\section*{Induced charge on a small pixel: the Shockley--Ramo theorem}

\subsection*{Problem}

\textbf{Lecturer.} Take a model of a pixelated CdZnTe photon detector: a semiconductor slab $0<z<L$ of uniform permittivity, unbounded sideways, with $L=5$~mm. The face $z=L$ is the cathode, held at the potential $-U$ with $U=500$~V. The face $z=0$ is the anode, held at zero. It is divided, by a gap of zero width, into a circular pixel $P$ of radius $a=0.5$~mm, centred on the $z$ axis, and the rest $R$, which stands for all other pixels. At time $t=0$ a photon of energy $E_\gamma=100$~keV is absorbed on the axis at height $z_0$ and creates $N=E_\gamma/w$ electron--hole pairs there.

The material parameters are assumed round values, so the results belong to the model. The energy per pair is $w=5$~eV. Electrons have mobility $\mu_e=1000\,\mathrm{cm^2/(V\,s)}$ and trapping time $\tau_e=3\,\mu\mathrm{s}$; holes have $\mu_h=50\,\mathrm{cm^2/(V\,s)}$ and $\tau_h=1\,\mu\mathrm{s}$. Carriers drift in the uniform bias field without diffusion or mutual repulsion, are trapped at the constant rate $1/\tau$, and stay trapped. Fields are quasi-static, the electrodes are ideal conductors, and the slab holds no other mobile charge. We use SI units, with $e>0$ the elementary charge.

(a) Derive the charge and the current that a moving point charge induces on an electrode.

(b) Find the weighting potential of the pixel on its axis, and the height at which it equals $1/2$.

(c) For $z_0=2.5$~mm, find the electron current in the pixel lead at the start and at the end of the drift.

(d) Find the total charge through that lead for $z_0=0.5$, $1.5$, $2.5$, $3.5$ and $4.5$~mm, and compare it with the signal of an undivided anode.

\subsection*{Solution of (a): Green's second identity}

\textbf{Student.} I would count the electrons that reach the pixel and multiply by $e$. Why should a current flow in the lead before any of them lands?

\textbf{Lecturer.} The field of a carrier ends on the electrodes while the carrier is still inside the slab, so by Gauss's law it puts surface charge on them. When the carrier moves, that charge changes, and the change has to come through the leads. We will compare your count with the result in (d).

Let $\Omega$ be the dielectric, bounded by electrode surfaces $S_k$, and let $\mathbf n$ be the unit normal pointing out of $\Omega$ into the metal. For this part the permittivity $\varepsilon(\mathbf r)>0$ may vary in space, provided it is independent of time and field. In coordinates $x^i$ with metric $g_{ij}$, inverse metric $g^{ij}$ and determinant $g$, define
\begin{equation}
\mathcal D u=\nabla\cdot(\varepsilon\nabla u)=\frac{1}{\sqrt g}\,\partial_i\!\left(\sqrt g\,\varepsilon\,g^{ij}\partial_j u\right),
\label{eq:op}
\end{equation}
with $i$ and $j$ summed. For two functions $u$ and $v$ the product rule gives
\begin{equation}
u\,\mathcal Dv-v\,\mathcal Du=\frac{1}{\sqrt g}\,\partial_i\!\left[\sqrt g\,\varepsilon\,g^{ij}\left(u\,\partial_jv-v\,\partial_ju\right)\right].
\end{equation}

\textbf{Student.} You have lost the terms in which $\partial_i$ acts on the undifferentiated $u$ and $v$.

\textbf{Lecturer.} They add up to $\varepsilon g^{ij}(\partial_iu\,\partial_jv-\partial_iv\,\partial_ju)$, which vanishes because $g^{ij}$ is symmetric. The volume element $dV=\sqrt g\,d^3x$ cancels the prefactor, and the divergence theorem gives Green's second identity,
\begin{equation}
\int_\Omega\left(u\,\mathcal Dv-v\,\mathcal Du\right)dV=\oint_{\partial\Omega}\varepsilon\left(u\,\partial_nv-v\,\partial_nu\right)dS,
\label{eq:green}
\end{equation}
where $\partial_n=\mathbf n\cdot\nabla$.

\textbf{Student.} But the potential contains the bias and any fixed charge as well as the carrier. Those should enter the answer.

\textbf{Lecturer.} Poisson's equation is linear, so write the potential as $V_0+\psi$. The part $V_0$ carries the electrode potentials and the fixed charge; it is constant in time and drives no current. The part $\psi$ belongs to the charge $q$ at $\mathbf r_q$. Since $V_0$ already gives each electrode its fixed potential,
\begin{equation}
\mathcal D\psi=-q\,\delta(\mathbf r-\mathbf r_q),\qquad \psi=0\ \text{on every electrode}.
\end{equation}
The normal out of the metal is $-\mathbf n$, so the induced surface density is $(-\varepsilon\nabla\psi)\cdot(-\mathbf n)$, and the charge induced on electrode $k$ is
\begin{equation}
Q_k=\int_{S_k}\varepsilon\,\partial_n\psi\,dS.
\label{eq:gauss}
\end{equation}

\textbf{Student.} Then I have to solve for $\psi$ afresh at every position of the carrier.

\textbf{Lecturer.} You can avoid that by choosing the other function so that the right side of \eqref{eq:green} becomes the integral \eqref{eq:gauss}. Define the dimensionless weighting potential $\phi_k$ as the bounded solution of
\begin{equation}
\mathcal D\phi_k=0,\qquad \phi_k=1\ \text{on } S_k,\qquad \phi_k=0\ \text{on the other electrodes},
\end{equation}
and put $u=\phi_k$, $v=\psi$. The left side of \eqref{eq:green} is $-q\,\phi_k(\mathbf r_q)$. On the right, the term $\psi\,\partial_n\phi_k$ vanishes on every electrode, and $\phi_k\,\partial_n\psi$ survives on $S_k$ with weight 1. Hence
\begin{equation}
Q_k=-q\,\phi_k(\mathbf r_q).
\label{eq:charge}
\end{equation}
Count the current $i_k$ as positive when it flows from the external circuit onto the electrode. For a carrier of velocity $\mathbf v$ the chain rule gives
\begin{equation}
i_k=\frac{dQ_k}{dt}=q\,\mathbf v\cdot\mathbf E_k,\qquad \mathbf E_k=-\nabla\phi_k.
\label{eq:ramo}
\end{equation}
Equations \eqref{eq:charge} and \eqref{eq:ramo} are the Shockley--Ramo theorem, for quasi-static fields, a linear dielectric and electrodes at fixed potentials.

\textbf{Student.} The pixel and its neighbours are at the same potential, and the bias field is uniform. How can a field calculated with the pixel alone at 1 have anything to do with the carrier?

\textbf{Lecturer.} The two fields have different jobs. The bias field, in volts per metre, sets $\mathbf v$. The weighting field $\mathbf E_k$, in inverse metres, converts that motion into a current in one lead. A fixed space charge would alter the motion and leave $\phi_k$ unchanged. Also, $\sum_k\phi_k$ equals 1 on the whole boundary and hence everywhere, so the induced charges add up to $-q$.

\textbf{Student.} I still object to using the divergence theorem here. The slab is unbounded, and $\phi_P$ jumps from 1 to 0 at the rim of the pixel.

\textbf{Lecturer.} Cut both places out and take limits. In cylindrical coordinates $(\rho,\theta,z)$, for a charge on the axis at height $z_q$, expand
$\delta(z-z_q)=(2/L)\sum_{m\ge1}\sin\kappa_mz\,\sin\kappa_mz_q$ with $\kappa_m=m\pi/L$. The decaying Green's function of $-\nabla_\perp^2+\kappa_m^2$ in the plane is $K_0(\kappa_m\rho)/2\pi$, where $K_0$ is the modified Bessel function. For uniform $\varepsilon$, therefore,
\begin{equation}
\psi=\frac{q}{\pi\varepsilon L}\sum_{m=1}^\infty\sin\kappa_mz\,\sin\kappa_mz_q\,K_0(\kappa_m\rho).
\label{eq:psi}
\end{equation}
This decays exponentially with $\rho$, so a distant cylindrical wall contributes nothing in the limit. Around the rim, remove a half tube of radius $b$. There $\phi_P$ varies like the angle about the rim divided by $\pi$, so its gradient is of order $1/b$. But $\psi$ is smooth and vanishes on the anode plane, so it is of order $b$. The integrand of the surface term stays bounded while the area, $2\pi^2ab$ to leading order, goes to zero.

\subsection*{Solution of (b): the weighting potential}

\textbf{Student.} For the undivided anode $A$ the solution is a straight line, and the uniform permittivity drops out:
\begin{equation}
\phi_A=1-\frac zL,\qquad E_A=\frac1L,
\label{eq:planar}
\end{equation}
where $E_A$ is the $z$ component of the weighting field. Why not give the pixel the same shape, scaled down?

\textbf{Lecturer.} Because $\phi_P$ has to reach 1 on the pixel and 0 beside it, so it depends on $\rho$. The cylindrical metric is $\mathrm{diag}(1,\rho^2,1)$, with $\sqrt g=\rho$, and for axial symmetry \eqref{eq:op} gives
\begin{equation}
\frac1\rho\,\partial_\rho\!\left(\rho\,\partial_\rho\phi_P\right)+\partial_z^2\phi_P=0.
\end{equation}
The separated solutions that are bounded in $\rho$ and vanish on the cathode are $J_0(\kappa\rho)\sinh\kappa(L-z)$, with $J_0$ the Bessel function and $\kappa>0$. The Hankel transform of the boundary values at $z=0$ is $\int_0^aJ_0(\kappa\rho)\,\rho\,d\rho=aJ_1(\kappa a)/\kappa$. Inverting it with the measure $\kappa\,d\kappa$ gives
\begin{equation}
\phi_P(\rho,z)=a\int_0^\infty J_1(\kappa a)\,J_0(\kappa\rho)\,\frac{\sinh\kappa(L-z)}{\sinh\kappa L}\,d\kappa.
\label{eq:hankel}
\end{equation}

\textbf{Student.} I cannot read a length scale off an oscillating integral.

\textbf{Lecturer.} On the axis $J_0=1$, and the geometric series gives
\begin{equation}
\frac{\sinh\kappa(L-z)}{\sinh\kappa L}=\sum_{\nu=0}^\infty\left[e^{-\kappa(2\nu L+z)}-e^{-\kappa(2\nu L+2L-z)}\right].
\end{equation}
The brackets are non-negative and their sum is at most $e^{-\kappa z}$, so for $z>0$ we may integrate term by term. Use $aJ_1(\kappa a)=-\partial_\kappa J_0(\kappa a)$, integrate by parts, and insert the Laplace transform $\int_0^\infty J_0(\kappa a)e^{-\kappa s}d\kappa=(s^2+a^2)^{-1/2}$:
\begin{equation}
f(s)\equiv a\int_0^\infty J_1(\kappa a)\,e^{-\kappa s}\,d\kappa=1-\frac{s}{\sqrt{s^2+a^2}}.
\end{equation}
Writing $\phi_P(z)$ for the value on the axis, we have
\begin{equation}
\phi_P(z)=\sum_{\nu=0}^\infty\left[f(2\nu L+z)-f(2\nu L+2L-z)\right].
\label{eq:series}
\end{equation}
Since $-f'(s)=a^2/(s^2+a^2)^{3/2}$ is even in $s$, the axial weighting field is
\begin{equation}
E_P(z)=-\frac{d\phi_P}{dz}=\sum_{\nu=-\infty}^{\infty}\frac{a^2}{\left[(z+2\nu L)^2+a^2\right]^{3/2}}.
\label{eq:field}
\end{equation}
It is positive, so $\phi_P$ falls monotonically from 1 at the pixel to 0 at the cathode.

\textbf{Student.} You will have to cut the series off. How much do you lose?

\textbf{Lecturer.} With the brackets removed, \eqref{eq:series} alternates and its terms decrease, so a remainder is at most the first omitted term. Using $1-(1+y)^{-1/2}<y/2$ for $y>0$, we get
\begin{equation}
0\le\phi_P(z)\le f(z)<\frac{a^2}{2z^2},
\label{eq:bound}
\end{equation}
and the remainder after $M$ brackets is at most $f(2ML)<a^2/(8M^2L^2)$. We keep $M=20$ brackets, and their derivatives for $E_P$, so the error in $\phi_P$ is below $3.125 \times 10^{-6}$.

The bound \eqref{eq:bound} does not contain $L$: the length scale you asked for is the pixel radius. Solving $\phi_P=1/2$ numerically gives $z_{1/2}=0.289$~mm. The first term alone, $f(z)=1/2$, gives $a/\sqrt3=0.289$~mm, whereas the undivided anode reaches $1/2$ at $L/2=2.50$~mm.

\textbf{Student.} I want one induced charge calculated without the theorem, to check its sign and size.

\textbf{Lecturer.} Take the charge on $R$ directly from \eqref{eq:psi}. On the anode $\partial_n=-\partial_z$, so the surface density is
$-(q/L^2)\sum_m m\sin\kappa_mz_q\,K_0(\kappa_m\rho)$. Integrate it over $\rho>a$ with $\int_a^\infty K_0(\kappa\rho)\,\rho\,d\rho=aK_1(\kappa a)/\kappa$:
\begin{equation}
Q_R=-\frac{2qa}{L}\sum_{m=1}^\infty\sin\kappa_mz_q\,K_1(\kappa_ma).
\end{equation}
At $z_q=2.5$~mm this sum gives $Q_R=-0.4823\,q$. For the theorem we need $\phi_R=\phi_A-\phi_P$. At that height $\phi_P=0.0177$, so \eqref{eq:charge} gives $Q_R=-0.4823\,q$, in agreement.

The pixel's weighting potential drops to $1/2$ within $z_{1/2}=0.289$~mm of the anode and is small through most of the slab, while that of the undivided anode falls linearly. The figure shows both on the axis, for $a=0.5$~mm and $L=5$~mm, together with their difference $\phi_R$. A carrier approaching along the axis thus induces charge at first mainly on $R$, and that charge shifts to the pixel only over the last few pixel radii.

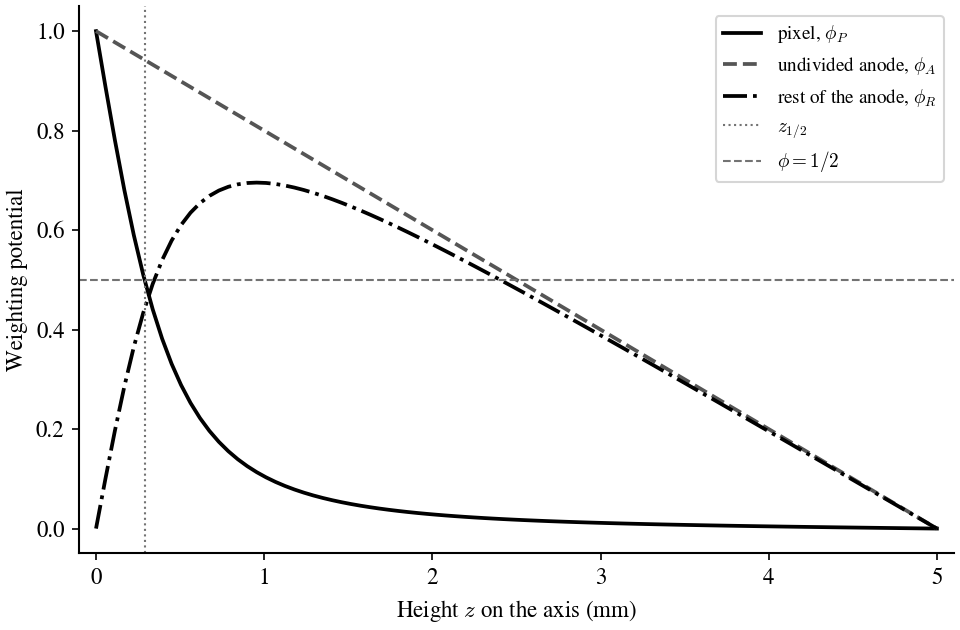

\subsection*{Solution of (c): the current}

\textbf{Student.} The bias field points along $+z$ and has the size $U/L=1000$~V/cm. Electrons move towards the anode and holes towards the cathode, both along the axis, with speeds
\begin{equation}
v_e=\frac{\mu_eU}{L}=10\,\mathrm{mm/\mu s},\qquad v_h=\frac{\mu_hU}{L}=0.500\,\mathrm{mm/\mu s}.
\end{equation}
The photon makes $N=20000$ pairs, so $Ne=3.20$~fC. But the two kinds of carrier have opposite charges. Shouldn't their currents cancel?

\textbf{Lecturer.} Their velocities are opposite too, so $qv_z$ is positive for both and the currents add. What cancels is the induced charge at $t=0$, when both sit at the same point. A trapped carrier has $\mathbf v=0$ and contributes no current, and the fraction still free at time $t$ is $e^{-t/\tau}$. Summing \eqref{eq:ramo} over the carriers gives
\begin{equation}
i_e=Ne\,v_e\,E_P(z_0-v_et)\,e^{-t/\tau_e},\qquad
i_h=Ne\,v_h\,E_P(z_0+v_ht)\,e^{-t/\tau_h}.
\label{eq:currents}
\end{equation}
The first lasts until $t_e=z_0/v_e$, the second until $t_h=(L-z_0)/v_h$.

For $z_0=2.5$~mm the electrons drift for $t_e=250$~ns, and the fraction $e^{-t_e/\tau_e}=0.920$ arrives. With \eqref{eq:field} and $1\,\mathrm{fC/\mu s}=1\,\mathrm{nA}$, the current at the start is
\begin{equation}
i_e(0)=(3.20\,\mathrm{fC})(10\,\mathrm{mm/\mu s})(0.0159\,\mathrm{mm^{-1}})=0.510\,\mathrm{nA},
\end{equation}
and just before arrival it is
\begin{equation}
i_e(t_e)=(3.20\,\mathrm{fC})(10\,\mathrm{mm/\mu s})(2.00\,\mathrm{mm^{-1}})(0.920)=59.0\,\mathrm{nA}.
\end{equation}
On the undivided anode, $E_A$ replaces $E_P$, and the same electrons give a current that falls from $6.41$~nA to $5.90$~nA. On the pixel the current rises by a factor of $116$ at constant speed. An arriving electron builds up the second half of its induced charge in the last $z_{1/2}/v_e=28.9$~ns.

\textbf{Student.} And then it lands and delivers its own charge. That should be a second pulse.

\textbf{Lecturer.} Just before it lands, $\phi_P\to1$, and by \eqref{eq:charge} the pixel already carries the induced charge $+e$. The electron cancels that charge at the metal surface, and nothing further passes through the lead. A second pulse would count the electron twice.

\subsection*{Solution of (d): the signal}

\textbf{Lecturer.} Define the signal $\Sigma_k$ as the time integral of the current in lead $k$ until all carriers have stopped, and put $\eta_k=\Sigma_k/(Ne)$. The drift lengths are $\lambda_e=v_e\tau_e=30$~mm and $\lambda_h=v_h\tau_h=0.500$~mm. Changing the variable in \eqref{eq:currents} from time to position gives
\begin{equation}
\eta_P=\int_0^{z_0}E_P(z)\,e^{-(z_0-z)/\lambda_e}\,dz+\int_{z_0}^LE_P(z)\,e^{-(z-z_0)/\lambda_h}\,dz.
\label{eq:signal}
\end{equation}
The first integral is the electron part $\eta_e$ and the second is the hole part $\eta_h$. With the constant field \eqref{eq:planar} in place of $E_P$, both are elementary:
\begin{equation}
\eta_A=\frac{\lambda_e}{L}\left(1-e^{-z_0/\lambda_e}\right)+\frac{\lambda_h}{L}\left(1-e^{-(L-z_0)/\lambda_h}\right).
\label{eq:hecht}
\end{equation}
Numerical integration of \eqref{eq:signal} and evaluation of \eqref{eq:hecht} give these results.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$z_0$ (mm) & $\phi_P(z_0)$ & $\eta_e$ & $\eta_h$ & $\eta_P$ & $\Sigma_P$ (fC) & $\Sigma_A$ (fC)\\
\hline
$0.5$ & $0.2926$ & $0.7005$ & $0.1483$ & $0.849$ & $2.72$ & $0.638$\\
$1.5$ & $0.0504$ & $0.9143$ & $0.0181$ & $0.932$ & $2.99$ & $1.26$\\
$2.5$ & $0.0177$ & $0.9163$ & $0.0054$ & $0.922$ & $2.95$ & $1.86$\\
$3.5$ & $0.0074$ & $0.8964$ & $0.0026$ & $0.899$ & $2.88$ & $2.42$\\
$4.5$ & $0.0021$ & $0.8722$ & $0.0013$ & $0.874$ & $2.80$ & $2.88$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The middle row cannot be right. The pixel gives more charge than the whole anode, of which it is a part.

\textbf{Lecturer.} The other part gives a negative signal. From $\phi_A=\phi_P+\phi_R$ we get $\Sigma_R=\Sigma_A-\Sigma_P=-1.10$~fC. No electron lands on $R$, and the trapped holes leave negative induced charge on it, which outweighs the positive charge induced by the trapped electrons. The cathode signal is $-\Sigma_A$, because the weighting potentials add up to 1 and the pairs are neutral. The three signals thus sum to zero.

\textbf{Student.} Then where is my count of arriving electrons, $e^{-z_0/\lambda_e}$?

\textbf{Lecturer.} Integrate \eqref{eq:signal} by parts, with $\phi_P(0)=1$ and $\phi_P(L)=0$. The two boundary terms at $z_0$ cancel, leaving
\begin{equation}
\eta_P=e^{-z_0/\lambda_e}+\int_0^{z_0}\phi_P\,e^{-(z_0-z)/\lambda_e}\,\frac{dz}{\lambda_e}-\int_{z_0}^L\phi_P\,e^{-(z-z_0)/\lambda_h}\,\frac{dz}{\lambda_h}.
\label{eq:final}
\end{equation}
This is \eqref{eq:charge} summed over the final positions of the carriers. Your count is the first term; the others are the charges induced by trapped electrons and trapped holes. At $z_0=4.5$~mm the count gives $0.861$ against $\eta_P=0.874$. At $z_0=0.5$~mm it gives $0.983$ against $0.849$, because the holes are then trapped close to the pixel, where $\phi_P$ is larger.

\textbf{Student.} By that argument the signal should keep growing as the holes start farther from the pixel. In the last four rows it falls.

\textbf{Lecturer.} Without electron trapping it would grow: for $\lambda_e\to\infty$ the first two terms of \eqref{eq:final} become 1, and the hole term shrinks with increasing $z_0$ because $\phi_P$ decreases. The fall is therefore due to the electrons lost on the longer path.

For the holes, replace the exponential in the second integral of \eqref{eq:signal} by 1 and use \eqref{eq:bound}:
\begin{equation}
0\le\eta_h\le\phi_P(z_0)<\frac{a^2}{2z_0^2}.
\end{equation}
Whatever the hole mobility and trapping time, hole motion supplies less than the fraction $a^2/(2z_0^2)$ of $Ne$ to the pixel, while on the undivided anode it can supply up to $1-z_0/L$. This is the small-pixel effect: for absorption on the axis at $z_0\gg a$, the pixel signal is insensitive to hole transport. In our model, over the four heights from $1.5$ to $4.5$~mm, the largest signal exceeds the smallest by a factor of $2.29$ on the undivided anode and by a factor of $1.07$ on the pixel.